# Equilibrium conversion of trichlorosilane by disproportionation

## The claim and its conventions

**Lecturer:** Pure SiHCl₃ is fed to a reactor at fixed temperature, and one reaction runs:

$$\mathrm{SiHCl_3} + \mathrm{SiHCl_3} \rightleftharpoons \mathrm{SiH_2Cl_2} + \mathrm{SiCl_4}.$$

The mixture is an ideal gas. It reaches equilibrium in a single pass, with nothing withdrawn or recycled on the way. The conversion $X$ is the fraction of the SiHCl₃ fed that has been consumed. With $K$ the equilibrium constant of the reaction as written, the claim is

$$X=\frac{2\sqrt K}{1+2\sqrt K},$$

whatever the total pressure.

**Student:** Where does a value of $K$ come from, if we have no data on the molecules?

**Lecturer:** We take a hypothetical random limit. A silicon atom has four sites, each holding H or Cl. The premise is that a molecule's statistical weight equals its number of arrangements, times one fixed factor per H atom and another per Cl atom. SiHCl₃ has 4 arrangements, SiH₂Cl₂ has 6, and SiCl₄ has 1. The reaction conserves atoms, so the atomic factors cancel:

$$K=\frac{6\cdot 1}{4^2}=\frac38 .$$

This number belongs to the model. Both derivations keep $K$ general and insert $K=3/8$ at the end.

## First derivation: the minimum of the Gibbs energy

**Student:** Start with the amounts. Two molecules react, so shouldn't $1-2X$ of the feed remain?

**Lecturer:** That would hold if $X$ were the extent of reaction per mole fed. We defined $X$ as the fraction consumed, so $1-X$ remains. Each pair consumed gives one molecule of each product. From $n_0$ moles of feed we get

| Species | Amount | Mole fraction |
|---|---|---|
| SiHCl₃ | $n_0(1-X)$ | $1-X$ |
| SiH₂Cl₂ | $n_0X/2$ | $X/2$ |
| SiCl₄ | $n_0X/2$ | $X/2$ |

The amounts add up to $n_0$ at every $X$, which is why the last two columns differ by the factor $n_0$ alone.

Label the species SiHCl₃, SiH₂Cl₂ and SiCl₄ by $i=1,2,4$ in this order. In an ideal gas at pressure $P$, with standard pressure $P^\circ$, the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{x_iP}{P^\circ}.$$

Sum the amounts times the potentials to get the Gibbs energy:

$$\frac{G}{n_0}=(1-X)\mu_1^\circ+\frac X2(\mu_2^\circ+\mu_4^\circ)+RT\ln\frac P{P^\circ}+RT\left[(1-X)\ln(1-X)+X\ln\frac X2\right].$$

**Student:** There is a pressure in there. You promised it would not matter.

**Lecturer:** It shifts $G$ by the same amount at every $X$, because the number of moles does not change. A constant shift cannot move a minimum in $X$.

Now define

$$\Delta G^\circ=\mu_2^\circ+\mu_4^\circ-2\mu_1^\circ,\qquad K=e^{-\Delta G^\circ/RT}.$$

Drop the terms that do not depend on $X$ and divide by $RT$. What remains is

$$g(X)=-\frac X2\ln K+(1-X)\ln(1-X)+X\ln\frac X2 .$$

Differentiate. The two logarithmic terms contribute $-\ln(1-X)-1$ and $\ln(X/2)+1$, so

$$g'(X)=\ln\frac{X}{2(1-X)}-\frac12\ln K .$$

**Student:** A zero of $g'$ might be a maximum, or the minimum might sit at an end of the range.

**Lecturer:** The second derivative settles the first point:

$$g''(X)=\frac1X+\frac1{1-X}=\frac1{X(1-X)}>0\qquad(0<X<1).$$

For the second, $g'$ tends to $-\infty$ as $X\to0$ and to $+\infty$ as $X\to1$. It therefore has one zero inside the range, and that zero is the minimum. Setting $g'=0$ gives

$$\frac{X}{2(1-X)}=\sqrt K .$$

Multiply out: $X=2\sqrt K-2\sqrt K\,X$. Collect $X$:

$$X=\frac{2\sqrt K}{1+2\sqrt K}.$$

**Student:** If I take the law of mass action and extract a square root, I must choose a sign. Did you hide that choice?

**Lecturer:** The logarithm made it. Squaring our condition gives the law of mass action,

$$\frac{(X/2)^2}{(1-X)^2}=K,$$

and both $X/2$ and $1-X$ are positive inside the range. Their ratio is thus the positive root.

## Second derivation: counting molecular populations

**Student:** I would like a route that never minimises a Gibbs energy and never writes the law of mass action.

**Lecturer:** Then we sum over all possible populations and compute the average conversion. Take an even number $N$ of SiHCl₃ molecules as feed. After $m$ net reaction events there are $N-2m$ molecules of SiHCl₃ and $m$ of each product, with $0\le m\le N/2$.

Let $q_i=V\phi_i(T)$ be the partition function of one molecule of species $i$ in volume $V$, with all energies counted from a common zero. For an ideal gas of indistinguishable molecules in the classical regime, a population has the weight

$$\frac{q_1^{N-2m}\,q_2^m\,q_4^m}{(N-2m)!\,m!\,m!}.$$

The powers of $V$ add up to $V^N$ for every $m$. Divide all weights by $q_1^N/N!$, which does not depend on $m$, and the sum over populations becomes

$$Z_N=\sum_{m=0}^{N/2}\frac{N!}{(N-2m)!\,m!\,m!}\,K^m,\qquad K=\frac{\phi_2\phi_4}{\phi_1^2}.$$

**Student:** You have used the letter $K$ twice. Why should this ratio be the thermodynamic constant?

**Lecturer:** For a pure ideal gas the partition function gives $\mu_i=-k_BT\ln(q_i/N_i)$ per molecule. At the standard pressure $V/N_i=k_BT/P^\circ$, so per mole

$$\mu_i^\circ=-RT\ln\frac{\phi_i k_BT}{P^\circ}.$$

In $\mu_2^\circ+\mu_4^\circ-2\mu_1^\circ$ the factors $k_BT/P^\circ$ cancel. This leaves $e^{-\Delta G^\circ/RT}=\phi_2\phi_4/\phi_1^2$, so the two constants agree.

**Student:** The sum still looks unpleasant.

**Lecturer:** It is one coefficient of a power. Put $s=\sqrt K$ and expand

$$\left(1+st+\frac st\right)^N .$$

A term free of $t$ needs as many factors $st$ as factors $s/t$. With $m$ of each, there are $N!/[(N-2m)!\,m!\,m!]$ ways to choose them, and each way contributes $s^{2m}=K^m$. The coefficient of $t^0$ is therefore $Z_N$.

Write $c_j$ for the coefficient of $t^j$, where $j$ runs from $-N$ to $N$. Setting $t=e^{i\theta}$ turns the bracket into $1+2s\cos\theta$, and Fourier's formula gives

$$c_j=\frac1\pi\int_0^\pi(1+2s\cos\theta)^N\cos(j\theta)\,d\theta,\qquad Z_N=c_0 .$$

Since $N$ is even, the power in the integrand is never negative. Since $|\cos(j\theta)|\le1$, no coefficient exceeds $c_0$. All coefficients are non-negative, and at $t=1$ their sum is $(1+2s)^N$. There are $2N+1$ of them, hence

$$\frac{(1+2s)^N}{2N+1}\le Z_N\le(1+2s)^N .$$

Take logarithms and divide by $N$. Because $\ln(2N+1)/N\to0$,

$$F_N\equiv\frac1N\ln Z_N\;\longrightarrow\;\ln(1+2\sqrt K).$$

**Student:** That is a partition function. I asked for a conversion.

**Lecturer:** Let $u=\ln K$. Each term of $Z_N$ contains $e^{mu}$, so a derivative with respect to $u$ brings down $m$:

$$\frac{dF_N}{du}=\frac{\langle m\rangle}{N},\qquad X_N=\frac{2\langle m\rangle}{N}=2\frac{dF_N}{du}.$$

The factor of two appears because each event consumes two molecules.

**Student:** You know the limit of $F_N$. You may not simply assume that its slope has the matching limit.

**Lecturer:** Convexity supplies it. The second derivative of $F_N$ is $(\langle m^2\rangle-\langle m\rangle^2)/N\ge0$, so for any $h>0$ the slope lies between two chords:

$$\frac{F_N(u)-F_N(u-h)}h\le F_N'(u)\le\frac{F_N(u+h)-F_N(u)}h .$$

Let $N\to\infty$ at fixed $h$. The chords become those of $F(u)=\ln(1+2e^{u/2})$. Then let $h\to0$. Both chords tend to $F'(u)$, because $F$ is differentiable. The slope is squeezed to the same value, and

$$X=2\frac{d}{du}\ln\left(1+2e^{u/2}\right)=\frac{2e^{u/2}}{1+2e^{u/2}}=\frac{2\sqrt K}{1+2\sqrt K}.$$

**Student:** Let me try to break it with two molecules. Either nothing has happened, with weight 1, or one event has, with a weight of twice $K$. The average conversion is $K/(K+\tfrac12)$, which is a different formula.

**Lecturer:** Your average is correct for two molecules. The claimed formula is the limit of large $N$. For $K=3/8$ the sum gives:

| Molecules fed, $N$ | Average conversion $X_N$ |
|---|---|
| 2 | 0.429 |
| 10 | 0.527 |
| 100 | 0.548 |
| $N\to\infty$ | 0.551 |

The finite values in the table rise towards the limit from below.

The average conversion $X_N$ is plotted against $K$ for feeds of 2 and 10 molecules, together with the limit of large $N$; the vertical line marks $K=3/8$. The curve for 2 molecules is steeper than the limit, lying below it at small $K$ and above it at large $K$. With 10 molecules the average is already much closer to the limit at the marked value.

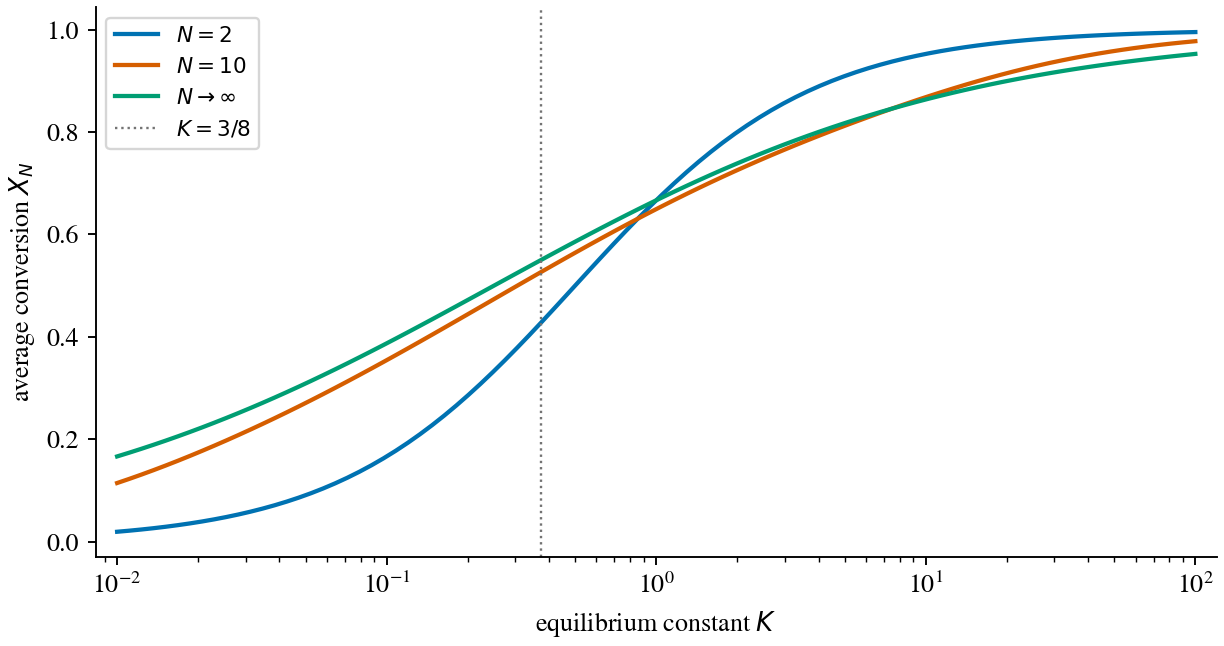

## The random limit in numbers

**Student:** So what does the reactor deliver?

**Lecturer:** With $K=3/8$ we have $2\sqrt K=\sqrt{3/2}$, and

$$X=\frac{\sqrt{3/2}}{1+\sqrt{3/2}}.$$

This equals 0.551, a conversion of 55.1 percent. A feed of 100 mol of SiHCl₃ leaves as 44.9 mol of SiHCl₃, 27.5 mol of SiH₂Cl₂ and 27.5 mol of SiCl₄.

**Student:** I object to the word "random". If H and Cl are scattered at random, one site in four holds H. The share of SiHCl₃ is then $4\cdot\frac14\cdot\left(\frac34\right)^3$, and the conversion is one minus that, or 0.578. Your value is lower.

**Lecturer:** Your count lets SiH₃Cl and SiH₄ form as well. Our premise admits one reaction, and that reaction makes neither of them. The constant is the same in both cases, as your own site probabilities show:

$$\frac{6\left(\frac14\right)^2\left(\frac34\right)^2\cdot\left(\frac34\right)^4}{\left[4\cdot\frac14\left(\frac34\right)^3\right]^2}=\frac6{16}=\frac38 .$$

What changes is the mass balance. In your mixture SiH₂Cl₂ and SiCl₄ are not present in equal amounts, so the step that set both mole fractions to $X/2$ no longer applies.

## What each route assumes

**Student:** Then list the premises, so that I know what I am signing.

**Lecturer:** Both routes share these:

- The feed is pure SiHCl₃, and the stated reaction is the sole reaction.
- The mixture stays in one phase at a fixed temperature and reaches equilibrium.
- The gas is ideal.

The Gibbs route adds:

- Amounts are continuous variables, as for a macroscopic sample.
- Equilibrium at fixed temperature and pressure is the minimum of $G$.
- The chemical potentials have the ideal form. No molecular model is needed, and $K$ enters through $\Delta G^\circ$.

The counting route adds:

- The molecules are independent, indistinguishable and classical in their translation, so the weights contain $q_i$ and factorials.
- Populations occur in proportion to those weights.
- $N$ is even and tends to infinity.

**Student:** The counting was done at fixed volume, and the Gibbs energy at fixed pressure. Is that a gap?

**Lecturer:** No. At fixed pressure, each population's weight is multiplied by $e^{-PV/k_BT}$ and integrated over $V$. The volume enters every population as the same $V^N$, so the integral is a common factor and drops out of the average.

**Student:** And if the ideal mixture were a liquid?

**Lecturer:** The Gibbs route still works with $\mu_i=\mu_i^*(T,P)+RT\ln x_i$, where $\mu_i^*$ belongs to the pure liquid. The formula for $X$ is unchanged, but $K$ is now built from the $\mu_i^*$. Since $\partial\mu_i^*/\partial P$ is the molar volume $V_i^*$,

$$\left(\frac{\partial\ln K}{\partial P}\right)_T=-\frac{V_2^*+V_4^*-2V_1^*}{RT}.$$

In the liquid, independence of pressure thus needs the extra premise $V_2^*+V_4^*=2V_1^*$. In the ideal gas it follows from the equal number of molecules on the two sides and from $\mu_i^\circ$ depending on temperature alone.